\section*{Rotating-analyser ellipsometer: from detector readings to $\psi$ and $\Delta$}

\textbf{Conventions for all problems.} Monochromatic, fully polarised light passes a fixed ideal polariser, reflects from an isotropic sample, passes a rotating ideal analyser and reaches a linear detector whose response does not depend on polarisation. The background has been subtracted. The $p$ axis lies in the plane of incidence, the $s$ axis is normal to it, and $(p,s,\mathrm{propagation})$ is a right-handed triad in both beams. The azimuths $P$ of the polariser and $\chi$ of the analyser are measured from $p$ towards $s$. Fields vary as $e^{i\omega t}$. The reflection coefficients $r_p$ and $r_s$ are nonzero, and
\begin{equation}
\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0<\psi<\frac{\pi}{2},\qquad -\pi<\Delta\le\pi .
\label{rho}
\end{equation}
The polariser is off the axes: $0<|P|<\pi/2$. The abbreviations $t=\tan\psi>0$ and $T=\tan P\neq0$ are used throughout.

\subsection*{Problem 1: The detector signal}
Show that the intensity behind the analyser has the form
\begin{equation}
I(\chi)=I_0\,[1+\alpha\cos2\chi+\beta\sin2\chi],
\label{signal}
\end{equation}
and express $\alpha$ and $\beta$ through $\psi$, $\Delta$ and $P$.

\subsubsection*{Solution}
Behind the polariser the field has the components $E_0(\cos P,\sin P)$ along $(p,s)$. Reflection multiplies them by $r_p$ and $r_s$. The analyser passes the projection on its axis $(\cos\chi,\sin\chi)$:
\begin{equation}
E_A=E_0\,(r_p\cos P\cos\chi+r_s\sin P\sin\chi)
=E_0\,r_s\cos P\,(t\,e^{i\Delta}\cos\chi+T\sin\chi).
\end{equation}
The squared modulus of the last bracket is
\begin{equation}
t^2\cos^2\chi+T^2\sin^2\chi+2tT\cos\Delta\,\sin\chi\cos\chi .
\end{equation}
With $2\cos^2\chi=1+\cos2\chi$, $2\sin^2\chi=1-\cos2\chi$ and $2\sin\chi\cos\chi=\sin2\chi$ this equals
\begin{equation}
\frac12\left[(t^2+T^2)+(t^2-T^2)\cos2\chi+2tT\cos\Delta\,\sin2\chi\right].
\end{equation}
Division by the constant term gives the form (\ref{signal}) with
\begin{equation}
\alpha=\frac{t^2-T^2}{t^2+T^2},\qquad
\beta=\frac{2tT\cos\Delta}{t^2+T^2}.
\label{ab}
\end{equation}
The source power, the detector gain and $|r_s|^2$ enter $I_0$ and cancel from $\alpha$ and $\beta$.

\subsection*{Problem 2: Fourier coefficients from discrete readings}
The encoder of the analyser reads $\theta$, while the true azimuth is $\chi=\theta+\delta$ with a known offset $\delta$. Readings $I_j$ are taken at $\theta_j=j\pi/M$ for $j=0,\dots,M-1$, with $M\ge3$. Find $\alpha$ and $\beta$.

\subsubsection*{Solution}
In the encoder angle the signal is again a constant plus a second harmonic,
\begin{equation}
I_j=I_0\,[1+a\cos2\theta_j+b\sin2\theta_j].
\label{raw}
\end{equation}
The geometric sums
\begin{equation}
\sum_{j=0}^{M-1}e^{2i\theta_j}=0,\qquad \sum_{j=0}^{M-1}e^{4i\theta_j}=0
\end{equation}
both vanish for $M\ge3$: their ratios $e^{2\pi i/M}$ and $e^{4\pi i/M}$ differ from 1, and the $M$th power of each ratio is 1. Hence the sums of $\cos2\theta_j$, $\sin2\theta_j$ and $\cos2\theta_j\sin2\theta_j$ are zero, and those of $\cos^22\theta_j$ and $\sin^22\theta_j$ are $M/2$. Summing (\ref{raw}) directly and after multiplication by the two harmonics gives $MI_0$, $MI_0a/2$ and $MI_0b/2$. Therefore
\begin{equation}
a=\frac{2\sum_jI_j\cos2\theta_j}{\sum_jI_j},\qquad
b=\frac{2\sum_jI_j\sin2\theta_j}{\sum_jI_j}.
\label{dft}
\end{equation}
Now insert $\theta=\chi-\delta$:
\begin{equation}
\cos2\theta=\cos2\chi\cos2\delta+\sin2\chi\sin2\delta,\qquad
\sin2\theta=\sin2\chi\cos2\delta-\cos2\chi\sin2\delta .
\end{equation}
Collecting the factors of $\cos2\chi$ and $\sin2\chi$ yields
\begin{equation}
\alpha=a\cos2\delta-b\sin2\delta,\qquad
\beta=a\sin2\delta+b\cos2\delta .
\label{rot}
\end{equation}
The offset rotates the coefficient pair by $2\delta$ and leaves $\alpha^2+\beta^2=a^2+b^2$ unchanged.

\subsection*{Problem 3: Inversion}
Solve (\ref{ab}) for $\tan\psi$ and $\cos\Delta$. Decide whether the sign of $\Delta$ can be found by changing $P$, and state which pairs $(\alpha,\beta)$ are admissible.

\subsubsection*{Solution}
From the first relation in (\ref{ab}),
\begin{equation}
1+\alpha=\frac{2t^2}{t^2+T^2},\qquad 1-\alpha=\frac{2\tan^2P}{t^2+T^2}.
\end{equation}
Both are positive, so $|\alpha|<1$. Their quotient is $t^2/T^2$. Since $t>0$, the positive root applies:
\begin{equation}
\tan\psi=|\tan P|\,\sqrt{\frac{1+\alpha}{1-\alpha}} .
\label{psi}
\end{equation}
Their product gives
\begin{equation}
\sqrt{1-\alpha^2}=\frac{2t|T|}{t^2+T^2}.
\end{equation}
Dividing $\beta$ by this root leaves $\cos\Delta\;T/|T|$. Multiplication by $\mathrm{sign}(T)$ isolates the cosine:
\begin{equation}
\cos\Delta=\mathrm{sign}(\tan P)\,\frac{\beta}{\sqrt{1-\alpha^2}} .
\label{delta}
\end{equation}
The coefficients (\ref{ab}) contain $\Delta$ through $\cos\Delta$ alone. The values $\Delta$ and $-\Delta$ therefore give the same signal at every $\chi$ and every $P$, and no change of $P$ separates them. Reversing $P$ keeps $\alpha$ and reverses $\beta$, which the sign factor in (\ref{delta}) compensates.

Equation (\ref{delta}) also gives
\begin{equation}
1-\alpha^2-\beta^2=(1-\alpha^2)\sin^2\Delta\ge0 .
\end{equation}
Admissible pairs thus satisfy $|\alpha|<1$ and $\alpha^2+\beta^2\le1$. Conversely, for each such pair (\ref{psi}) returns a positive $\tan\psi$ and (\ref{delta}) a cosine between $-1$ and 1, and inserting these in (\ref{ab}) restores the pair.

\subsection*{Problem 4: Calibration error and choice of azimuth}
(a) The polariser azimuth is wrong by a small $\delta P$ that does not change the sign of $P$. Find the first-order errors of $\psi$ and $\Delta$ for given coefficients. (b) Find the first-order error of $\Delta$ caused by an error $\delta\beta$ at fixed $\alpha$, and the azimuth that minimises it for a given sample and a given $|\delta\beta|$.

\subsubsection*{Solution}
(a) Take the logarithm of (\ref{psi}) and differentiate at fixed $\alpha$. Because $d\ln\tan x=2\,dx/\sin2x$, and the same holds for $\ln|\tan x|$ at negative $x$,
\begin{equation}
\delta\psi=\frac{\sin2\psi}{\sin2P}\,\delta P .
\label{dpsi}
\end{equation}
Equation (\ref{delta}) contains $P$ through its sign alone, so $\Delta$ is unaffected.

(b) Differentiating (\ref{delta}) at fixed $\alpha$ gives $-\sin\Delta\,\delta\Delta=\mathrm{sign}(T)\,\delta\beta/\sqrt{1-\alpha^2}$. For $\sin\Delta\neq0$,
\begin{equation}
|\delta\Delta|=\frac{|\delta\beta|}{\sqrt{1-\alpha^2}\;|\sin\Delta|}.
\label{ddelta}
\end{equation}
For a given sample $\Delta$ is fixed, and the right side is least at $\alpha=0$. By (\ref{ab}) this means $|\tan P|=\tan\psi$, that is, $|P|=\psi$.

\subsection*{Problem 5: An opaque absorbing film}
Light falls from a medium of index 1, at an angle of incidence $\phi$ with $0<\phi<\pi/2$, on a smooth, homogeneous, isotropic, nonmagnetic film. The film is opaque in the sense that the wave returned by its back face is set to zero. Its relative permittivity $\varepsilon$ has $\mathrm{Im}\,\varepsilon<0$, which means absorption for the time factor $e^{i\omega t}$. Express $\varepsilon$ through $\rho$ and show that this model fixes the sign of $\Delta$.

\subsubsection*{Solution}
Let $w$ be the normal component of the wave vector in the film divided by $2\pi/\lambda$, where $\lambda$ is the vacuum wavelength. Then $w^2=\varepsilon-\sin^2\phi$, and the field depends on depth $z$ as $e^{-2\pi iwz/\lambda}$. Decay into the film requires $\mathrm{Im}\,w<0$. Since $\mathrm{Im}\,w^2=2\,\mathrm{Re}\,w\,\mathrm{Im}\,w<0$, it follows that $\mathrm{Re}\,w>0$.

With the stated axes the Fresnel coefficients are
\begin{equation}
r_p=\frac{\varepsilon\cos\phi-w}{\varepsilon\cos\phi+w},\qquad
r_s=\frac{\cos\phi-w}{\cos\phi+w}.
\end{equation}
Substitute $\varepsilon=w^2+\sin^2\phi$ in the numerator of $r_p/r_s$ and expand:
\begin{equation}
(\varepsilon\cos\phi-w)(\cos\phi+w)=(\cos^2\phi-w^2)(\sin^2\phi-w\cos\phi).
\end{equation}
The denominator follows by $w\to-w$. The common factor $\cos^2\phi-w^2=1-\varepsilon$ is nonzero because $\varepsilon$ is not real, and it cancels:
\begin{equation}
\rho=\frac{\sin^2\phi-w\cos\phi}{\sin^2\phi+w\cos\phi}.
\label{rhow}
\end{equation}
Solving for $w$ gives
\begin{equation}
w=\sin\phi\,\tan\phi\,\frac{1-\rho}{1+\rho},\qquad
\varepsilon=\sin^2\phi+w^2 .
\label{eps}
\end{equation}
Multiplying numerator and denominator of (\ref{rhow}) by the conjugate of the denominator yields
\begin{equation}
\mathrm{Im}\,\rho=\frac{-2\sin^2\phi\cos\phi\;\mathrm{Im}\,w}{|\sin^2\phi+w\cos\phi|^2}>0 .
\end{equation}
Hence $\sin\Delta>0$ and $0<\Delta<\pi$. The principal value of the arccosine in (\ref{delta}) is the correct branch for this film. The information comes from absorption and the single-interface model, not from the Fourier coefficients.

\subsection*{Problem 6: Application to an opaque metal film in the visible}
A model metal film stands in for an opaque aluminium film. Its thickness is $d=100$ nm, the wavelength is $\lambda=550$ nm, and the angle of incidence is $\phi=70^\circ$. The polariser stands at $P=30^\circ$ and the encoder offset is $\delta=5^\circ$. The stipulated detector voltages at $\theta_j=j\pi/6$ are

\begin{center}
\begin{tabular}{l|cccccc}
$j$ & 0 & 1 & 2 & 3 & 4 & 5\\ \hline
voltage (V) & 1.297 & 0.512 & 0.215 & 0.703 & 1.488 & 1.785
\end{tabular}
\end{center}

Find $\psi$, $\Delta$ and the complex index $n-ik$ of the model film. Check the premise of opacity. Evaluate the errors of Problem 4 for an assumed azimuth error of $0.1^\circ$ and an assumed coefficient error $|\delta\beta|=0.001$.

\subsubsection*{Solution}
\textbf{Consistency of the readings.} Readings a quarter turn apart, $j$ and $j+3$, must add to $2I_0$ by (\ref{raw}). All three pairs give 2.000 V.

\textbf{Fourier coefficients.} Equation (\ref{dft}) with the six readings gives
\begin{equation}
a=0.2970,\qquad b=-0.7350.
\end{equation}
The rotation (\ref{rot}) turns them into
\begin{equation}
\alpha=0.4201,\qquad \beta=-0.6722.
\end{equation}
The sum of squares is 0.628, which is below 1, so the pair is admissible.

\textbf{Ellipsometric angles.} Equations (\ref{psi}) and (\ref{delta}), with $\tan P>0$, give
\begin{equation}
\tan\psi=0.9035,\qquad \cos\Delta=-0.7408.
\end{equation}
The Fourier data admit both signs of $\Delta$. The film model selects the positive one by Problem 5, so
\begin{equation}
\psi=42.10^\circ,\qquad \Delta=137.80^\circ .
\end{equation}

\textbf{Optical constants.} With $\rho=\tan\psi\,e^{i\Delta}$, equation (\ref{eps}) gives
\begin{equation}
\mathrm{Re}\,\varepsilon=-41.2,\qquad \mathrm{Im}\,\varepsilon=-13.0 .
\end{equation}
The root $n-ik=\sqrt{\varepsilon}$ with $n>0$ is
\begin{equation}
n=1.00,\qquad k=6.49.
\end{equation}
These constants follow from stipulated readings and belong to the model film. Inserted in the Fresnel coefficients and in the field of Problem 1, they reproduce the six voltages up to the common gain.

\textbf{Opacity.} One round trip through the film multiplies the amplitude by a factor of modulus $e^{-\tau}$, where
\begin{equation}
\tau=\frac{4\pi d\,|\mathrm{Im}\,w|}{\lambda}=15.0.
\end{equation}
The factor is $3.1 \times 10^{-7}$, which is consistent with setting the returned wave to zero.

\textbf{Errors.} By (\ref{dpsi}) the azimuth error shifts $\psi$ by $0.115^\circ$ and leaves $\Delta$ unchanged. By (\ref{ddelta}) the coefficient error shifts $\Delta$ by $0.0940^\circ$ in magnitude. With the polariser at $P=\psi$ the same $|\delta\beta|$ would shift it by $0.0853^\circ$.

How strongly does the error of $\Delta$ depend on the choice of polariser azimuth? The plot shows $|\delta\Delta|$ from (\ref{ddelta}) against $P$ for the model film, with $\psi=42.10^\circ$, $\Delta=137.80^\circ$ and $|\delta\beta|=0.001$ held fixed and $\alpha$ following from (\ref{ab}). The minimum at $P=\psi$ is shallow, so the azimuth used, $P=30^\circ$, costs little, whereas the error climbs steeply towards either axis.

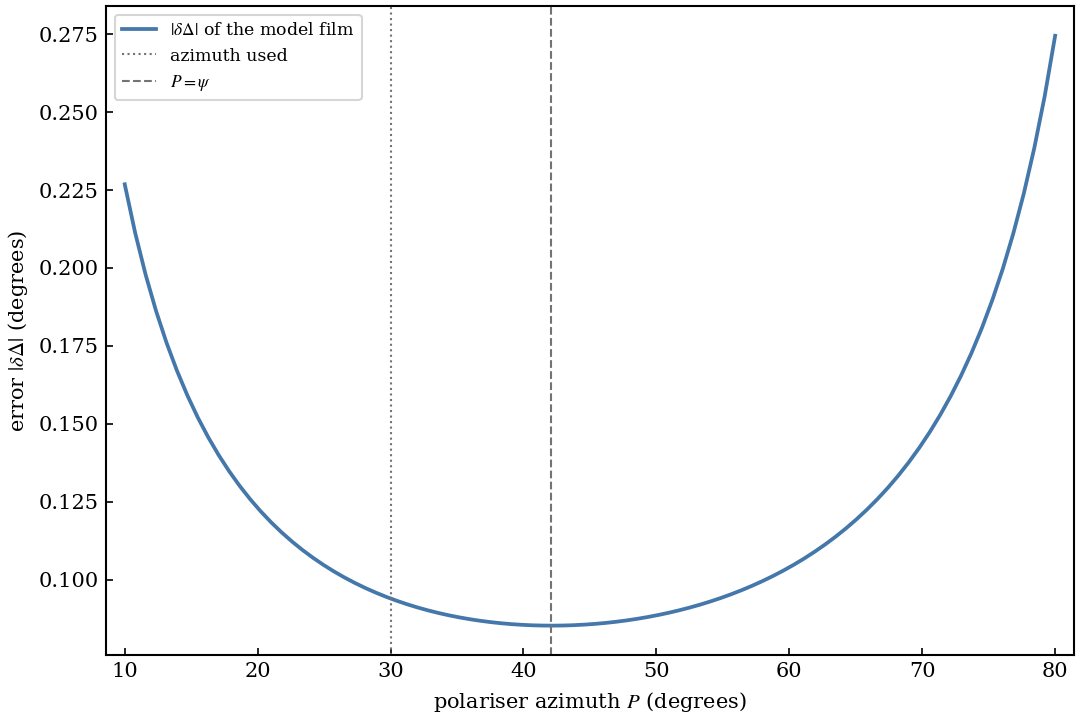

